# Ground states of bcc alloys with first- and second-neighbour interactions

**Conventions.** Two species, Li and a partner M, occupy every site of a rigid, infinite bcc lattice with cubic lattice constant $a$. Set $\sigma_i=+1$ for Li and $\sigma_i=-1$ for M. The fraction of M is $x$, so the mean spin is $m=1-2x$. Energies are configurational, taken at zero temperature and per site. Each pair is counted once. "Pure" phases are the elements on this same lattice.

## Problem 1. From pair energies to spins

Pairs in shell $n$ ($n=1,2$) have energies $V_n^{LL}$, $V_n^{MM}$ and $V_n^{LM}$. Reduce the energy at fixed composition to

$$H=J_1\sum_{\langle ij\rangle_1}\sigma_i\sigma_j+J_2\sum_{\langle ij\rangle_2}\sigma_i\sigma_j .$$

**Solution.** Write $V_n(\sigma,\sigma')=v_n+h_n(\sigma+\sigma')+J_n\sigma\sigma'$. Matching the three cases gives

$$v_n=\tfrac14(V_n^{LL}+V_n^{MM}+2V_n^{LM}),\qquad h_n=\tfrac14(V_n^{LL}-V_n^{MM}),$$

$$J_n=\tfrac14(V_n^{LL}+V_n^{MM}-2V_n^{LM}).$$

Every site has the same number $z_n$ of neighbours in shell $n$. The $h_n$ terms therefore sum to $z_nh_n\sum_i\sigma_i$, which depends on composition alone. The $v_n$ terms are constant. Both contributions per site are linear in $m$, so they also cancel when one phase is compared with a mixture of phases of the same overall composition. They are dropped below.

A positive $J_n$ favours unlike pairs in shell $n$. From here on $J_1>0$.

## Problem 2. Energies of the candidate structures

Find $E/N$ for the pure phase, B2 (CsCl type), B32 (NaTl type) and D0$_3$.

**Solution.** A site has 8 first neighbours at $(\pm\frac12,\pm\frac12,\pm\frac12)a$ and 6 second neighbours at $(\pm1,0,0)a$ and permutations. Split the lattice into four fcc sublattices with cubic constant $2a$:

- A and B: sites $(n_1,n_2,n_3)a$ with $n_1+n_2+n_3$ even and odd, respectively.
- C and D: sites $(n_1+\frac12,n_2+\frac12,n_3+\frac12)a$ with the same parity rule.

An A site has 4 first neighbours on C, 4 on D, and 6 second neighbours on B. The other sublattices follow by symmetry. With one spin per sublattice, halving the neighbour sums to count pairs once,

$$\frac EN=J_1(\sigma_A+\sigma_B)(\sigma_C+\sigma_D)+\tfrac32J_2(\sigma_A\sigma_B+\sigma_C\sigma_D).$$

| Structure | $(\sigma_A,\sigma_B,\sigma_C,\sigma_D)$ | $x$ | $E/N$ |
|---|---|---|---|
| pure Li | $(+,+,+,+)$ | 0 | $4J_1+3J_2$ |
| D0$_3$, Li$_3$M | $(-,+,+,+)$ | 1/4 | $0$ |
| B2 | $(+,+,-,-)$ | 1/2 | $-4J_1+3J_2$ |
| B32 | $(+,-,+,-)$ | 1/2 | $-3J_2$ |

Reversing all spins leaves $E/N$ unchanged and gives LiM$_3$ and pure M.

## Problem 3. Any configuration as a set of tetrahedra

Show that the energy of an arbitrary configuration is an average over tetrahedra, and that the tetrahedron type fixes the crystal when all tetrahedra are alike.

**Solution.** Take a second-neighbour bond, for example from $(0,0,0)$ to $(a,0,0)$. Four sites $(\frac12,\pm\frac12,\pm\frac12)a$ surround it. The bond and two adjacent sites of this ring form a tetrahedron with 4 first-neighbour edges, 2 second-neighbour edges, and one corner on each sublattice.

Each second-neighbour bond lies in 4 tetrahedra. There are $3N$ such bonds and 2 per tetrahedron, hence $6N$ tetrahedra. The $4N$ first-neighbour bonds are equivalent, so each lies in $6N\cdot4/(4N)=6$ tetrahedra. Averaging over tetrahedra thus weights all bonds of one shell equally:

$$\frac EN=\langle\varepsilon\rangle,\qquad \varepsilon=J_1(\sigma_A+\sigma_B)(\sigma_C+\sigma_D)+\tfrac32J_2(\sigma_A\sigma_B+\sigma_C\sigma_D),$$

where the spins are now those at the corners of one tetrahedron. Sites are equivalent too, so the corner average $m_t$ satisfies $\langle m_t\rangle=m$. The possible types are

| Type | $m_t$ | $\varepsilon$ |
|---|---|---|
| Li$_4$ | $1$ | $4J_1+3J_2$ |
| Li$_3$M | $1/2$ | $0$ |
| Li$_2$M$_2$, like second neighbours (B2 type) | $0$ | $-4J_1+3J_2$ |
| Li$_2$M$_2$, unlike second neighbours (B32 type) | $0$ | $-3J_2$ |
| LiM$_3$ | $-1/2$ | $0$ |
| M$_4$ | $-1$ | $4J_1+3J_2$ |

*Gluing rule.* These tetrahedra fill space face to face. Two that share a face have their remaining corners on the same sublattice. For each type in the table, three corner spins determine the fourth. If all tetrahedra are of one type, the two remaining corners therefore carry the same species. Passing from face to face, each sublattice carries a single species throughout, and the crystal is the corresponding structure of Problem 2.

## Problem 4. Ground state at $x=1/2$

Find the ground state for $J_1>0$ and either sign of $J_2$.

**Solution.** Let $e_0=\min(-4J_1+3J_2,\,-3J_2)$. The smaller of two numbers does not exceed their mean, so $e_0\le-2J_1<0$. Hence Li$_3$M and LiM$_3$ tetrahedra lie above $e_0$. Li$_4$ and M$_4$ lie $8J_1$ above the B2 type, hence also above $e_0$. Therefore $E/N=\langle\varepsilon\rangle\ge e_0$ for every configuration.

B2 or B32 reaches this bound at $x=1/2$. Comparing the two,

$$-3J_2<-4J_1+3J_2\iff \frac{J_2}{J_1}>\frac23 .$$

- $J_2/J_1<2/3$: B2, including all $J_2<0$.
- $J_2/J_1>2/3$: B32.

Away from equality, a periodic structure at the bound has tetrahedra of one type, so the gluing rule makes it the named one. At $J_2/J_1=2/3$ the two structures have equal energy.

## Problem 5. Composition $x=1/4$ with $J_2>0$

Show that D0$_3$ is the ground state for all $J_1,J_2>0$.

**Solution.** Subtract from $\varepsilon$ the line through the Li$_4$ and Li$_3$M points, $L(m_t)=(8J_1+6J_2)(m_t-\frac12)$:

| Type | $\varepsilon-L$ |
|---|---|
| Li$_4$, Li$_3$M | $0$ |
| B2 type | $6J_2$ |
| B32 type | $4J_1$ |
| LiM$_3$ | $8J_1+6J_2$ |
| M$_4$ | $16J_1+12J_2$ |

No entry is negative. At $x=1/4$ we have $m=\frac12$, so $\langle L\rangle=0$ and

$$\frac EN=\langle\varepsilon-L\rangle\ge0 .$$

D0$_3$ reaches zero. Equality in a periodic structure admits Li$_4$ and Li$_3$M tetrahedra alone. Any Li$_4$ would raise the mean above $m=\frac12$, so all are Li$_3$M, and the gluing rule gives D0$_3$. The ratio $J_2/J_1$ does not matter: D0$_3$ accompanies both B2 and B32.

## Problem 6. Composition $x=1/4$ with $J_2<0$

Show that the alloy now separates into B2 and pure Li.

**Solution.** Use the line through the Li$_4$ and B2 points, $L'(m_t)=-4J_1+3J_2+8J_1m_t$:

| Type | $\varepsilon-L'$ |
|---|---|
| Li$_4$, B2 type | $0$ |
| Li$_3$M | $-3J_2$ |
| B32 type | $4J_1-6J_2$ |
| LiM$_3$ | $8J_1-3J_2$ |
| M$_4$ | $16J_1$ |

For $J_1>0>J_2$ no entry is negative. At $m=\frac12$,

$$\frac EN\ge L'(\tfrac12)=3J_2<0 ,$$

so D0$_3$, with $E/N=0$, is not the ground state.

The bound requires Li$_4$ and B2-type tetrahedra in equal numbers. They cannot share a face: a face of Li$_4$ has three Li, one of the B2 type at most two. No periodic single phase therefore reaches the bound. Two large blocks, half the sites pure Li and half B2, approach it, because the number of interface tetrahedra grows with area and the number of sites with volume. By spin reversal, $x=3/4$ gives B2 plus pure M.

## Problem 7. Couplings from ordering gains

Define the ordering gain $G$ as the energy per site of the separated pure phases minus that of the ordered structure, at equal composition. Express $J_1$, $J_2$ and the stability of D0$_3$ through $G_{B2}$ and $G_{B32}$.

**Solution.** With the linear terms dropped, both pure phases have energy $4J_1+3J_2$. Hence

$$G_{B2}=8J_1,\qquad G_{B32}=4J_1+6J_2,\qquad G_{D0_3}=4J_1+3J_2,$$

$$J_1=\frac{G_{B2}}8,\qquad J_2=\frac{2G_{B32}-G_{B2}}{12},\qquad G_{D0_3}=\frac{G_{B2}+2G_{B32}}4 .$$

Splitting D0$_3$ into equal parts of pure Li and the equiatomic ground state costs, per site,

$$q=\tfrac12(4J_1+3J_2)+\tfrac12e_0=\min(3J_2,\,2J_1).$$

With $J_1>0$, $q$ is positive exactly when $J_2>0$, that is, when $G_{B32}>\frac12G_{B2}$.

## Problem 8. LiGa against LiAg

Take as premises that LiGa is of NaTl type and LiAg of CsCl type, and that each structure is the equiatomic ground state of the model with $J_1>0$. What follows for the couplings and for the 1:3 compositions? Illustrate with numbers.

**Solution.** *LiGa.* B32 requires $J_2/J_1\ge2/3$, so $J_2>0$. Problem 5 then gives D0$_3$ as the model's ground state at Li$_3$Ga and, by spin reversal, at LiGa$_3$.

*LiAg.* B2 requires $J_2/J_1\le2/3$, which leaves the sign of $J_2$ open. The model gives D0$_3$ at Li$_3$Ag for $J_2>0$, and B2 LiAg plus pure Li for $J_2<0$.

The gains in the first two rows below are assumed model parameters. Set a represents the LiGa case; sets b and c represent the LiAg case with either sign of $J_2$. The remaining rows follow from Problem 7. Energies are in meV per site, couplings in meV.

| Quantity | Set a | Set b | Set c |
|---|---|---|---|
| $G_{B2}$ (assumed) | 160 | 240 | 240 |
| $G_{B32}$ (assumed) | 200 | 150 | 90 |
| $J_1$ | 20.0 | 30.0 | 30.0 |
| $J_2$ | 20.0 | 5.00 | −5.00 |
| $J_2/J_1$ | 1.00 | 0.167 | −0.167 |
| $G_{D0_3}$ | 140 | 135 | 105 |
| $q$ | 40.0 | 15.0 | −15.0 |
| ground state, $x=1/2$ | B32 | B2 | B2 |
| ground state, $x=1/4$ | D0$_3$ | D0$_3$ | B2 + pure Li |

Sets b and c share $G_{B2}$ and the equiatomic ground state, yet differ at $x=1/4$. Within the model, the CsCl type at 1:1 therefore does not determine the phase at 3:1, whereas the NaTl type with $J_1>0$ does.

For which couplings does D0$_3$ survive at $x=1/4$, and which equiatomic phase accompanies it? The plot shows the cost $q$ of splitting D0$_3$ into pure Li and the equiatomic ground state, in units of $J_1>0$, against $J_2/J_1$, with the three parameter sets marked. The cost changes sign at $J_2=0$, within the B2 range that holds sets b and c, and is constant and positive beyond $J_2/J_1=2/3$, where B32 takes over and set a lies.

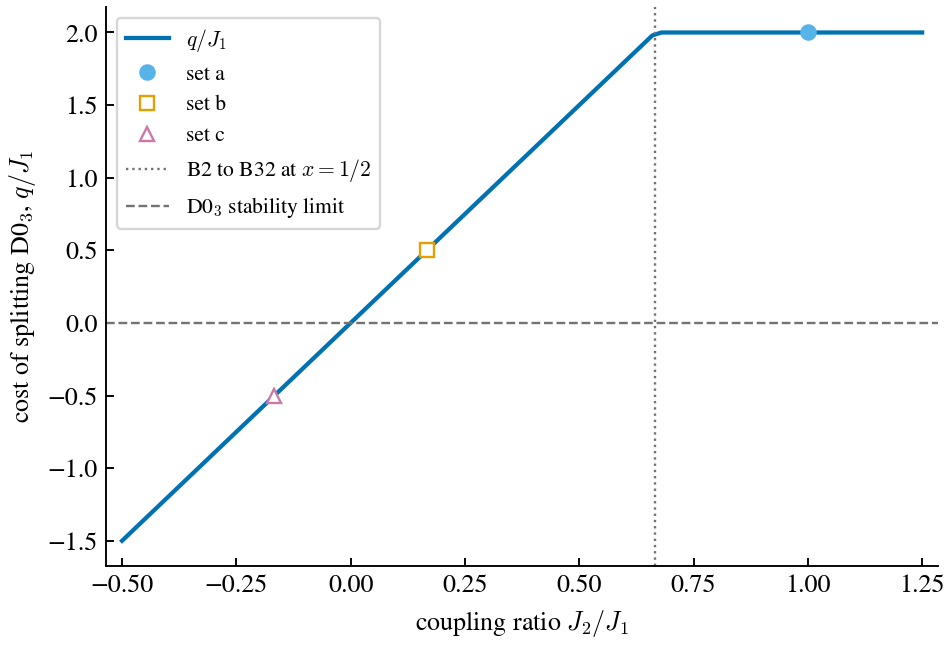

